# Appendix: Duality and critical points of the $q$-state Potts model

## 1. Model and premises

Let $G$ be a finite connected graph drawn in the plane without crossings, with $N$ sites and $M$ edges (bonds). Each site carries a spin $\sigma_i\in\{1,\dots,q\}$, and the energy is

$$H=-J\sum_{\langle ij\rangle}\delta_{ij},\qquad J>0,\tag{1}$$

where the sum runs over the edges, and $\delta_{ij}$ is 1 if $\sigma_i=\sigma_j$ and 0 otherwise. A bond with $\delta_{ij}=1$ is called satisfied. We write

$$K=\frac{J}{k_BT},\qquad v=e^{K}-1,$$

so that $v$ rises from 0 to $\infty$ as the temperature falls from $\infty$ to 0. The partition function is $Z_G=\sum_\sigma e^{-H/k_BT}$.

Sections 2 and 3 concern finite graphs. The passage to infinite lattices rests on two premises.

- **P1 (thermodynamic limit).** For growing patches of a lattice whose boundary holds a vanishing fraction of the sites, $N^{-1}\ln Z$ tends to a limit $f$ that is independent of the shape and of the boundary conditions.
- **P2 (single transition).** A critical point is a point at which $f$ is not analytic. For $q>1$ the square, triangular and honeycomb lattices each have a critical point in $0<v<\infty$. On the square lattice there is a single one. For the triangular lattice, uniqueness is assumed in the two-parameter form stated in Section 5.

## 2. Expansion in clusters

Since $\delta_{ij}$ is 0 or 1, the Boltzmann factor of an edge is $e^{K\delta_{ij}}=1+v\,\delta_{ij}$. Multiplying out the product over edges gives one term for each subset $A$ of the edges, namely the term in which $v\,\delta_{ij}$ is chosen on the edges of $A$ and 1 on the others. The edges in $A$ are called occupied, and their number is $|A|$.

The occupied edges divide the sites into $k(A)$ connected clusters, an isolated site counting as a cluster. The product of the deltas forces all spins of a cluster to be equal and leaves different clusters independent. The spin sum therefore contributes a factor $q$ per cluster:

$$Z_G(v)=\sum_\sigma\prod_{\langle ij\rangle}(1+v\,\delta_{ij})=\sum_A v^{|A|}\,q^{k(A)}.\tag{2}$$

This is the Fortuin–Kasteleyn form. It holds also for graphs with loops or multiple edges. Being a polynomial in $q$, it defines the model for all real $q\ge1$.

Two averages follow by differentiation. The mean fraction of satisfied bonds is $u=M^{-1}\,\partial\ln Z_G/\partial K$, by (1). The mean fraction of occupied edges is $n=\langle|A|\rangle/M=M^{-1}\,\partial\ln Z_G/\partial\ln v$, by (2). Because $dv/dK=1+v$,

$$u=\frac{1+v}{v}\,n.\tag{3}$$

## 3. Planar duality

The dual graph $G^*$ has one site in each face of $G$, the exterior face included, and one edge across each edge of $G$. It thus has $M$ edges, and its number of sites $N^*$ obeys Euler's formula $N-M+N^*=2$.

To each subset $A$ assign the set $A^*$ of dual edges that cross the *unoccupied* edges of $G$. The assignment is one-to-one, and $|A^*|=M-|A|$.

Consider the plane graph made of all $N$ sites and the edges of $A$. Each of its faces is a union of faces of $G$, merged across unoccupied edges. These mergers are the edges of $A^*$, so the faces correspond one-to-one to the clusters of $A^*$, and their number is $k(A^*)$. Euler's formula for a plane graph with $k(A)$ components reads $N-|A|+k(A^*)=1+k(A)$, that is,

$$k(A)=N-1-|A|+k(A^*).\tag{4}$$

Insert (4) into (2) and replace $|A|$ by $M-|A^*|$:

$$Z_G(v)=q^{N-1}\sum_A\Big(\frac vq\Big)^{|A|}q^{k(A^*)}=q^{N-1}\Big(\frac vq\Big)^{M}\sum_{A^*}\Big(\frac qv\Big)^{|A^*|}q^{k(A^*)}.$$

The last sum is the expansion (2) for $G^*$ with $q/v$ in place of $v$. With $N-1-M=1-N^*$ we obtain the duality relation

$$Z_G(v)=q^{1-N^*}v^{M}\,Z_{G^*}(v^*),\qquad v\,v^*=q.\tag{5}$$

Small $v$ corresponds to large $v^*$. Term by term, (5) turns the high-temperature expansion on $G$ into the low-temperature expansion on $G^*$.

## 4. The square lattice

The dual of a patch of the square lattice is again such a patch, apart from its boundary. In the limit, $M/N\to2$ and $N^*/N\to1$. Taking the logarithm of (5), dividing by $N$ and using P1 gives

$$f_{\rm sq}(v)=f_{\rm sq}(q/v)+\ln\frac{v^2}{q}.\tag{6}$$

The last term and the map $v\mapsto q/v$ are analytic for $v>0$. Hence, if $v_c$ is a critical point, so is $q/v_c$. By P2 the two coincide, and

$$v_c=\sqrt q,\qquad K_c=\ln\big(1+\sqrt q\big).\tag{7}$$

The same relation fixes the fraction of satisfied bonds. The function $\ln Z$ is convex in $\ln v$, because its second derivative is the variance of $|A|$. For convex functions the limit and the derivative may be interchanged wherever the limit is differentiable. Thus $n=\tfrac12\,df_{\rm sq}/d\ln v$ for $v\ne v_c$, and $n$ has one-sided limits $n_\pm$ as $v\to v_c^\pm$.

Differentiating (6) with respect to $\ln v$ gives $2n(v)=-2n(q/v)+2$, or

$$n(v)+n(q/v)=1.$$

As $v$ approaches $v_c$ from above, $q/v$ approaches it from below, so $n_++n_-=1$. By (3) the corresponding limits $u_\pm$ satisfy

$$u_c\equiv\frac{u_++u_-}{2}=\frac{1+\sqrt q}{\sqrt q}\cdot\frac12=\frac12\Big(1+\frac1{\sqrt q}\Big).\tag{8}$$

If $u$ is continuous at the transition, $u_c$ is its critical value. If $u$ jumps, $u_c$ is the midpoint of the jump.

## 5. The triangular lattice

The dual of the triangular lattice is the honeycomb lattice, so (5) relates two different models. To obtain a map of one model onto itself, we embed the triangular model in a larger family.

### A family with three-spin weights

Every edge of the triangular lattice belongs to one upward-pointing triangle. Take a connected patch of $N_\triangle$ such triangles. On a triangle with corners 1, 2, 3, the product of any two or all three edge deltas equals $\delta_{123}$, which is 1 if the three spins agree and 0 otherwise. The product of the three edge factors is therefore

$$W=1+v\,(\delta_{12}+\delta_{23}+\delta_{31})+y\,\delta_{123},\tag{9}$$

with

$$y=v^3+3v^2.\tag{10}$$

Now let $v$ and $y$ be independent positive parameters. Call the resulting partition function $Z(v,y)$, and let $g(v,y)$ be the limit of $N^{-1}\ln Z(v,y)$, to which P1 is taken to apply. The original model is recovered as $f_{\rm tri}(v)=g(v,\,v^3+3v^2)$.

Expanding the product of the factors (9) assigns to each upward triangle one of five terms. Represent the term 1 by no occupied edge, a term $v\,\delta_{ij}$ by the edge $ij$, and the term $y\,\delta_{123}$ by a fixed choice of two edges, which suffice to join the three corners. A triangle with $r=0,1,2$ occupied edges then has weight $\omega_r=1,v,y$ respectively. The occupied edges form a set $A$ with $|A|=\sum r$, and (4) gives

$$Z(v,y)=\sum q^{k(A)}\prod_\triangle\omega_r=q^{N-1}\sum q^{k(A^*)}\prod_\triangle\frac{\omega_r}{q^{r}},\tag{11}$$

where the sums run over the five choices on every triangle.

### Self-duality of the family

The dual site at the centre of an upward triangle has three edges leading to the neighbouring faces, and $3-r$ of them belong to $A^*$. For $r=0$ they join all three neighbours, for $r=1$ they join one pair, and for $r=2$ they join no neighbour to another. These are again the five possibilities of (9), now for the three neighbouring faces and with $r^*=2-r$.

In each case the centre is attached to at least one neighbour, so leaving the centres out does not change the number of clusters $k(A^*)$. The remaining dual sites are, apart from the boundary, the centres of the downward triangles. They form a triangular lattice whose interacting triples point downward, which is the original arrangement rotated by a half turn.

By (11), the weights for $r^*=0,1,2$ are

$$\Big(\frac{y}{q^2},\ \frac vq,\ 1\Big)=\frac{y}{q^2}\,\Big(1,\ \frac{qv}{y},\ \frac{q^2}{y}\Big).$$

Writing $Z^*$ for the partition function of the dual patch, we have

$$Z(v,y)=q^{N-1}\Big(\frac{y}{q^2}\Big)^{N_\triangle}Z^*(v',y'),\qquad v'=\frac{qv}{y},\quad y'=\frac{q^2}{y}.\tag{12}$$

Since $N_\triangle/N\to1$, the limit is

$$g(v,y)=g(v',y')+\ln\frac yq.\tag{13}$$

### The critical point

The map in (12) leaves $\lambda=v/\sqrt y$ unchanged, because $v'/\sqrt{y'}=(qv/y)(\sqrt y/q)=v/\sqrt y$. It therefore carries each path $v=\lambda\sqrt y$, $0<y<\infty$, into itself, acting on it as $y\mapsto q^2/y$. On the curve (10), $\lambda^2=1/(v+3)$, so this curve lies in the region swept out by the paths with $0<\lambda^2<1/3$.

The uniqueness premise P2 for the triangular lattice is that each of these paths contains a single point at which $g$ is not analytic. By (13) the image of such a point is another such point on the same path. The two must coincide, which requires $y=q$.

Consequently $f_{\rm tri}$ is analytic wherever $v^3+3v^2\ne q$, and its critical point obeys

$$v_c^3+3v_c^2=q.\tag{14}$$

The left side increases monotonically from 0 to $\infty$, so there is one positive root. The substitution $v_c=x-1$ turns (14) into $x^3-3x=q-2$. For $1\le q\le4$ put $\sqrt q=2\cos\theta$ with $0\le\theta\le\pi/3$, so that $q-2=2\cos2\theta$. With $x=2\cos\phi$ the left side is $2\cos3\phi$, and the positive root is

$$v_c=2\cos\frac{2\theta}{3}-1.\tag{15}$$

## 6. The honeycomb lattice

For a triangular patch, $M/N\to3$ and $N^*/N\to2$. With $f_{\rm hc}$ taken per honeycomb site, (5) becomes

$$f_{\rm tri}(v)=2f_{\rm hc}(q/v)+\ln\frac{v^3}{q^2}.$$

The honeycomb model at coupling $w$ is thus critical when the triangular model is critical at $v=q/w$. Inserting this in (14) gives $q^3/w^3+3q^2/w^2=q$. Multiplying by $w^3/q$ and renaming $w$ as $v_c$, we find for the honeycomb lattice

$$v_c^3-3q\,v_c-q^2=0.\tag{16}$$

Its positive root is $q$ divided by the positive root of (14).

The number of states $q$, treated as a real parameter, fixes the reduced critical temperature $k_BT_c/J=1/\ln(1+v_c)$ of each lattice, which is plotted from (7), (14) and (16). On all three lattices $T_c$ falls as $q$ grows. At every $q$ it is highest on the triangular lattice, with six neighbours per site, intermediate on the square lattice, with four, and lowest on the honeycomb lattice, with three.

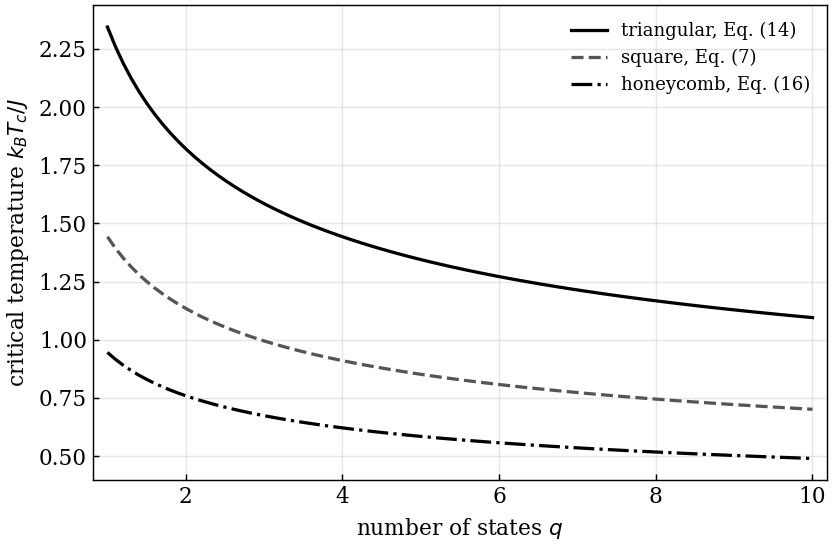

## 7. The limit $q\to1$: bond percolation

Put $p=v/(1+v)$. At $q=1$ the sum (2) equals $(1+v)^M$, and the normalised weight of a set $A$ is $p^{|A|}(1-p)^{M-|A|}$. The edges are then occupied independently with probability $p$, which is bond percolation. Expanding (2) about $q=1$ gives

$$\ln Z_G=M\ln(1+v)+(q-1)\langle k\rangle+O\big((q-1)^2\big),$$

where $\langle k\rangle$ is the mean number of percolation clusters. The first term is analytic. We therefore define the threshold $p_c$ as the point at which the cluster number per site, $\kappa=\lim\langle k\rangle/N$, is not analytic, and we take P1 and P2 to hold for $\kappa$ in place of $f$ and $g$.

A dual edge is occupied with probability $1-p$. Averaging (4) and dividing by $N$ gives

$$\kappa_{\rm sq}(p)-\kappa_{\rm sq}(1-p)=1-2p,\qquad \kappa_{\rm tri}(p)-2\kappa_{\rm hc}(1-p)=1-3p.$$

In the family (9) at $q=1$ the triangles are independent, and the mean of $r$ is $(3v+2y)/(1+3v+y)$. The average of (4) is then

$$\kappa(v,y)-\kappa\Big(\frac vy,\frac1y\Big)=1-\frac{3v+2y}{1+3v+y}=\frac{1-y}{1+3v+y}.$$

All three right sides are analytic. The singular points of $\kappa$ are therefore paired by the same maps as before, taken at $q=1$, and (7), (14) and (16) hold at $q=1$ for the thresholds.

On the square lattice, $v_c=1$ gives $p_c=1/2$. On the triangular lattice, inserting $v=p/(1-p)$ in (14) gives $p^3+3p^2(1-p)=(1-p)^3$, or

$$p^3-3p+1=0.$$

This polynomial decreases from 1 to $-1$ on $0\le p\le1$ and so has one root there. With $p=2\sin\psi$ the equation becomes $\sin3\psi=1/2$, and that root has $\psi=\pi/18$. The honeycomb threshold follows from $p\mapsto1-p$. Thus

$$p_c^{\rm sq}=\frac12,\qquad p_c^{\rm tri}=2\sin\frac{\pi}{18},\qquad p_c^{\rm hc}=1-2\sin\frac{\pi}{18}.\tag{17}$$

The last two values are 0.34730 and 0.65270.

## 8. Illustration: a model of p(2×2) oxygen on the basal plane of ruthenium

We model the surface as a triangular net of equivalent adsorption sites at $l_1\mathbf a_1+l_2\mathbf a_2$, where $\mathbf a_1,\mathbf a_2$ are primitive vectors and $l_1,l_2$ are integers. A p(2×2) oxygen layer occupies the sites with given parities of $l_1$ and $l_2$, one site in four. There are four choices of the two parities, related by translations, so $q=4$.

Assume that the layer is divided into equal hexagonal cells, each in one of the four arrangements. Assume further that two adjacent cells in different arrangements cost a wall energy $J$, the same for every pair of arrangements and every wall direction. The energy $J\sum(1-\delta_{ij})$ differs from (1) by a constant, and the cell centres form a triangular lattice. We take the assumed value $J$ = 50 meV.

At $q=4$, equation (14) factorises as $(v_c-1)(v_c+2)^2=0$. Hence $v_c=1$, in agreement with (15) at $\theta=0$, and $k_BT_c=J/\ln2$.

If the cells are rhombi with four neighbours, the square-lattice result (7) applies instead and gives $v_c=2$. If they are triangles with three neighbours, (16) applies; it factorises as $(v_c-4)(v_c+2)^2=0$ and gives $v_c=4$. With the same $J$ in each case, $T_c=J/[k_B\ln(1+v_c)]$ takes the following values.

| Cell shape | Lattice of cells | $v_c$ | $K_c$ | $T_c$ (K) |
|---|---|---|---|---|
| hexagon | triangular | 1 | $\ln2$ = 0.693 | 837 |
| rhombus | square | 2 | $\ln3$ = 1.10 | 528 |
| triangle | honeycomb | 4 | $\ln5$ = 1.61 | 361 |

The first and third rows are dual to each other, with couplings whose product is $q=4$, and the second row is self-dual. For the rhombic cells, (8) gives $u_c=3/4$. With two bonds per cell, the wall energy per cell at the transition, averaged over its two one-sided limits, is $2J(1-u_c)=J/2$ = 25 meV.

The temperatures belong to the model, since they depend on the assumed wall energy and on the assumed cells. For the hexagonal cells, the p(2×2) order of the model layer has its transition at $T_c$ = 837 K.